# Why does my Binder cumulant change when I regroup the same snapshots?

## Question

I simulate a Heisenberg model of nickel: $N$ classical unit spins $\mathbf S_j$ in zero field, with energy

$$E=-\frac{J}{2N}\Big|\sum_{j=1}^{N}\mathbf S_j\Big|^2 .$$

The infinite range of the coupling is an assumption of the model, and I take $N\to\infty$. The Curie temperature of the model obeys $k_BT_C=J/3$. I set $J$ = 162 meV, which places $T_C$ at the compiled value for nickel, 627.5 K (Pajda 2001). The run is at 700 K, in the paramagnetic phase.

With $\mathbf m=N^{-1}\sum_j\mathbf S_j$ and $m=|\mathbf m|$, I want the Binder cumulant in the convention

$$U=1-\frac{\langle m^4\rangle/\langle m^2\rangle^2}{3}.$$

I have 2000 statistically independent snapshots of $\mathbf m$, cut into $n$ = 200 blocks of $k$ = 10 snapshots each.

### My attempt (wrong: the answer moves with the block length)

Let $\mathbf x_i=(x_{i1},x_{i2})$ hold the averages of $m^2$ and $m^4$ in block $i$. Let $\boldsymbol\mu$ be their expectation and $C_{ab}$ the covariance matrix of one block's averages. With $f(x_1,x_2)=1-x_2/(3x_1^2)$, the wanted number is $f(\boldsymbol\mu)$. I compute one cumulant per block and average:

$$\overline U=\frac1n\sum_{i=1}^n f(\mathbf x_i).\tag{W1}$$

Averaging over $n$ blocks divides the covariance by $n$, so a second-order Taylor expansion gives

$$E\,\overline U=f(\boldsymbol\mu)+\frac1{2n}\sum_{a,b}f_{ab}C_{ab}.\tag{W2}$$

For Gaussian $\mathbf m$ the last term is $10/(27nk)$, which is 1.85 × 10⁻⁴. Over many repeated runs, $\overline U$ has mean 0.4792 and standard deviation 0.0069. I subtract the bias and conclude that $U$ = 0.4790, with a standard error of 0.0069.

Other block lengths give other answers from the same snapshots. Which line is wrong?

---

## Answer

Line (W2) is wrong. It gives the bias of $f$ evaluated at the average of all blocks, whereas (W1) averages $f$ over the blocks. That multiplies the leading bias by the number of blocks. The correct value in your model is $U=4/9$.

### The symptom

Put one snapshot in each block. Then $x_{i2}=x_{i1}^2$, and every block returns

$$f(\mathbf x_i)=1-\tfrac13=\tfrac23,$$

whatever the snapshot contains. This is also the cumulant of a magnet whose $m$ has a fixed nonzero length. At $k=1$ your procedure therefore reports, for a paramagnet, the value of a magnet with fixed nonzero $m$, with zero scatter.

The closed formulas derived in the last section give the following for your 2000 snapshots:

| Snapshots per block | Blocks | Mean of $\overline U$ | Bias | Standard deviation of $\overline U$ |
|---:|---:|---:|---:|---:|
| 1 | 2000 | 0.6667 | 0.222 | 0 |
| 10 | 200 | 0.4792 | 0.0347 | 0.00692 |
| 50 | 40 | 0.4518 | 0.00731 | 0.00858 |
| 2000 | 1 | 0.4446 | 1.85 × 10⁻⁴ | 0.00906 |

The averages of $m^2$ and $m^4$ over all snapshots do not depend on the grouping; with blocks of equal length they are the plain means of the block averages. A cumulant computed from those averages cannot depend on it either. Yours does, so the nonlinear function was applied too early.

### The faulty line

The covariance $C/n$ belongs to the overall average $\bar{\mathbf x}=n^{-1}\sum_i\mathbf x_i$. The argument of $f$ in (W1) is a single $\mathbf x_i$, with covariance $C$. Since the blocks have the same distribution,

$$E\,\overline U=E f(\mathbf x_1)=f(\boldsymbol\mu)+\frac12\sum_{a,b}f_{ab}C_{ab}+O(k^{-2}).$$

Here $C$ is proportional to $1/k$, because a block averages $k$ independent snapshots. Averaging over $i$ reduces the scatter of $\overline U$ but leaves its expectation unchanged. More blocks of the same length do not reduce this bias.

### The mended derivation

**Premises.** The blocks are independent and identically distributed with finite moments. The function $f$ is smooth near $\boldsymbol\mu$, its derivatives $f_a$ and $f_{ab}$ are taken there unless stated otherwise, and $|f(\bar{\mathbf x})|$ is bounded by a power of $n$. The last condition holds here because the ratio of the averaged $m^4$ to the squared average of $m^2$ lies between 1 and the number of snapshots. Orders in $n$ are at fixed $k$.

**Bias and variance.** Write $\boldsymbol\delta=\bar{\mathbf x}-\boldsymbol\mu$. Then $E\delta_a=0$ and $E\delta_a\delta_b=C_{ab}/n$, while third and fourth moments of $\boldsymbol\delta$ are $O(n^{-2})$. Expanding

$$f(\bar{\mathbf x})=f(\boldsymbol\mu)+\sum_a f_a\delta_a+\frac12\sum_{a,b}f_{ab}\delta_a\delta_b+\dots$$

gives

$$E f(\bar{\mathbf x})-f(\boldsymbol\mu)=\frac1{2n}\sum_{a,b}f_{ab}C_{ab}+O(n^{-2}),\tag{1}$$

$$\operatorname{Var}f(\bar{\mathbf x})=\frac1n\sum_{a,b}f_af_bC_{ab}+O(n^{-2}).\tag{2}$$

**Removing the bias.** Leave out block $i$, average the other $n-1$ blocks, and then apply $f$:

$$f_{(i)}=f\!\left(\frac{n\bar{\mathbf x}-\mathbf x_i}{n-1}\right),\qquad \bar f_{(\cdot)}=\frac1n\sum_i f_{(i)} .$$

The jackknife estimator is

$$f_J=n f(\bar{\mathbf x})-(n-1)\bar f_{(\cdot)}.\tag{3}$$

Write the bias of $f(\bar{\mathbf x})$ as $a_1/n+a_2/n^2+O(n^{-3})$. Each $f_{(i)}$ has the same expansion with $n-1$ in place of $n$. Hence

$$E f_J-f(\boldsymbol\mu)=a_1-a_1+\frac{a_2}{n}-\frac{a_2}{n-1}+\dots=-\frac{a_2}{n(n-1)}+O(n^{-3}).$$

The $1/n$ term has cancelled, without any need to know $f_{ab}$ or $C_{ab}$.

**The error bar.** The leave-one-out average differs from $\bar{\mathbf x}$ by $-(\mathbf x_i-\bar{\mathbf x})/(n-1)$. With derivatives taken at $\bar{\mathbf x}$,

$$f_{(i)}-\bar f_{(\cdot)}=-\frac1{n-1}\sum_a f_a\,(x_{ia}-\bar x_a)+O(n^{-2}).$$

Square this, sum over $i$, and multiply by $(n-1)/n$:

$$\frac{n-1}{n}\sum_i\big(f_{(i)}-\bar f_{(\cdot)}\big)^2=\frac1n\sum_{a,b}f_af_b\widehat C_{ab}+\dots,\tag{4}$$

where $\widehat C_{ab}=(n-1)^{-1}\sum_i(x_{ia}-\bar x_a)(x_{ib}-\bar x_b)$ has expectation $C_{ab}$. So (4) estimates the variance (2) to leading order.

It serves for $f_J$ as well. The second-order term of the same expansion gives

$$f_J=f(\bar{\mathbf x})-\frac1{2n}\sum_{a,b}f_{ab}\widehat C_{ab}+O(n^{-2}).$$

The subtracted term is an estimate of the bias (1). Its fluctuations are $O(n^{-3/2})$, so they leave the leading variance unchanged.

### The size of the error in your nickel model

**Distribution of the magnetization.** For free spins, the central limit theorem makes $\mathbf M=\sum_j\mathbf S_j$ Gaussian with variance $N/3$ per component. The Boltzmann factor multiplies this density by $\exp[JM^2/(2Nk_BT)]$. With $k_BT_C=J/3$,

$$p(\mathbf M)\propto\exp\!\left[-\frac{3}{2}\left(1-\frac{T_C}{T}\right)\frac{M^2}{N}\right],\qquad T>T_C .$$

The free-spin average $\langle e^{\mathbf h\cdot\mathbf S}\rangle=\sinh h/h\le e^{h^2/6}$ bounds the weighted tails uniformly in $N$, which permits the limit. Each component of $\mathbf m$ thus has variance $\sigma^2=[N(1-T_C/T)]^{-1}/3$.

The moments are $\langle m^2\rangle=3\sigma^2$, $\langle m^4\rangle=15\sigma^4$, $\langle m^6\rangle=105\sigma^6$ and $\langle m^8\rangle=945\sigma^8$. Therefore

$$U=1-\frac{15}{3\cdot 9}=\frac49 .$$

The variance $\sigma^2$ cancels from $U$ and from every result below.

**Leading bias.** In units with $\sigma=1$, the covariances of one block are

$$C_{11}=\frac6k,\qquad C_{12}=\frac{60}k,\qquad C_{22}=\frac{720}k .$$

At $(3,15)$ the derivatives are $f_1=10/27$, $f_2=-1/27$, $f_{11}=-10/27$, $f_{12}=2/81$ and $f_{22}=0$. Equations (1) and (2) give

$$\text{bias}=\frac{10}{27nk},\qquad \operatorname{Var}f(\bar{\mathbf x})=\frac{40}{243nk}$$

to leading order. Your procedure has the leading bias $10/(27k)$, which is $n$ times larger.

**Closed formulas.** Let $U_r$ be the cumulant computed from $r$ snapshots, with $A=\sum m^2$ and $Q=\sum m^4$ over them, so that $U_r=1-(rQ/A^2)/3$. The $3r$ components form an isotropic Gaussian vector, whose direction is independent of its length. The ratio $Q/A^2$ depends on the direction alone, so

$$E\frac{Q}{A^2}=\frac{E\,Q}{E\,A^2}=\frac{15r}{3r(3r+2)},\qquad E\,U_r=\frac49+\frac{10}{9(3r+2)} .$$

The same step for $Q^2/A^4$ uses $E\,Q^2=945r+225r(r-1)$ and $E\,A^4=3r(3r+2)(3r+4)(3r+6)$. It yields

$$\operatorname{Var}U_r=\frac{40r^2(r-1)}{9(3r+2)^2(3r+4)(r+2)} .$$

For your block average, the bias is that of $U_k$ and the variance is $\operatorname{Var}U_k/n$. For the cumulant of the pooled data, set $r=nk$. These formulas produced the table.

How long must your blocks be before the standard deviation of $\overline U$ exceeds its bias? The plot shows both against the block length $k$, with the total held at 2000 snapshots, and marks the bias of the pooled cumulant by a horizontal line. The curves cross near $k$ = 43; for shorter blocks the bias is the larger of the two, and it comes down to the pooled value only when a single block holds all the snapshots.

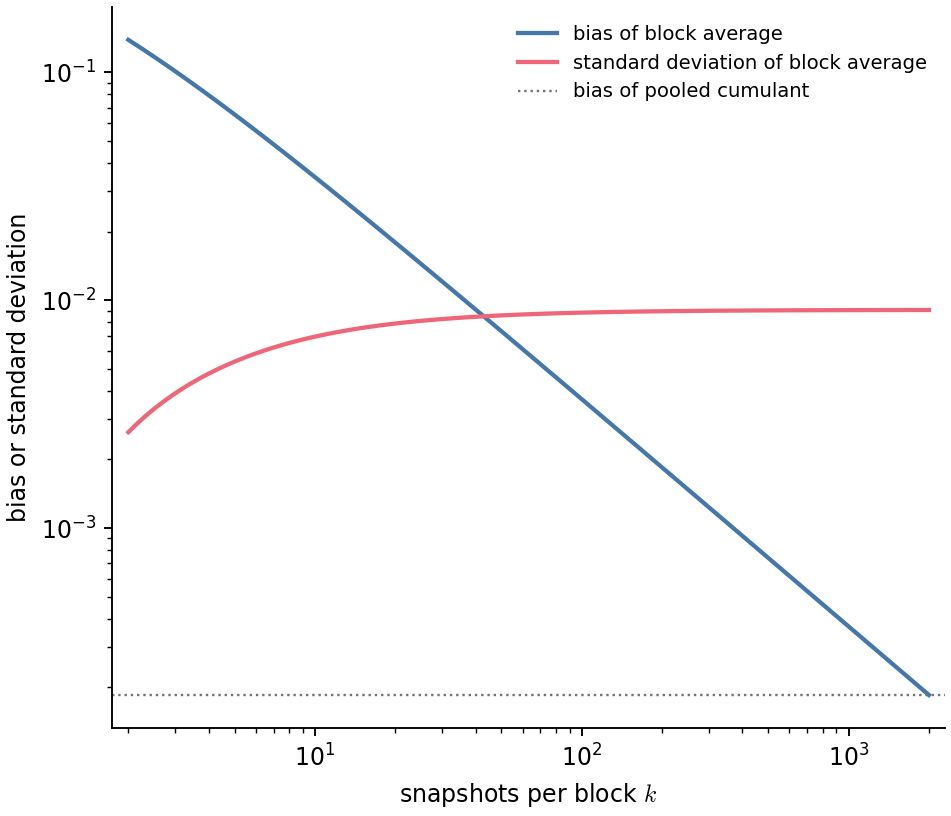

**Numbers for 200 blocks of 10 snapshots.**

- Your block average is too high by 0.0347. This is 5.02 times its own standard deviation, so the error bar does not cover the bias.
- Your subtraction of 1.85 × 10⁻⁴ leaves an error of 0.0345.
- The cumulant of the pooled data has a bias of 1.85 × 10⁻⁴ and a standard deviation of 0.00906. The block average has 188 times this bias; the factor tends to $n$ as $k\to\infty$.
- The jackknife (3) over your blocks has the remaining bias

$$\frac{20}{9(3nk+2)\,[3(n-1)k+2]},$$

which is 6.20 × 10⁻⁸.

Keep your blocks, but average $m^2$ and $m^4$ over all of them before you form $U$. Then use (3) for the value and the square root of (4) for its standard error. The expectation is then $4/9$ up to the remaining bias above, in place of your 0.4790.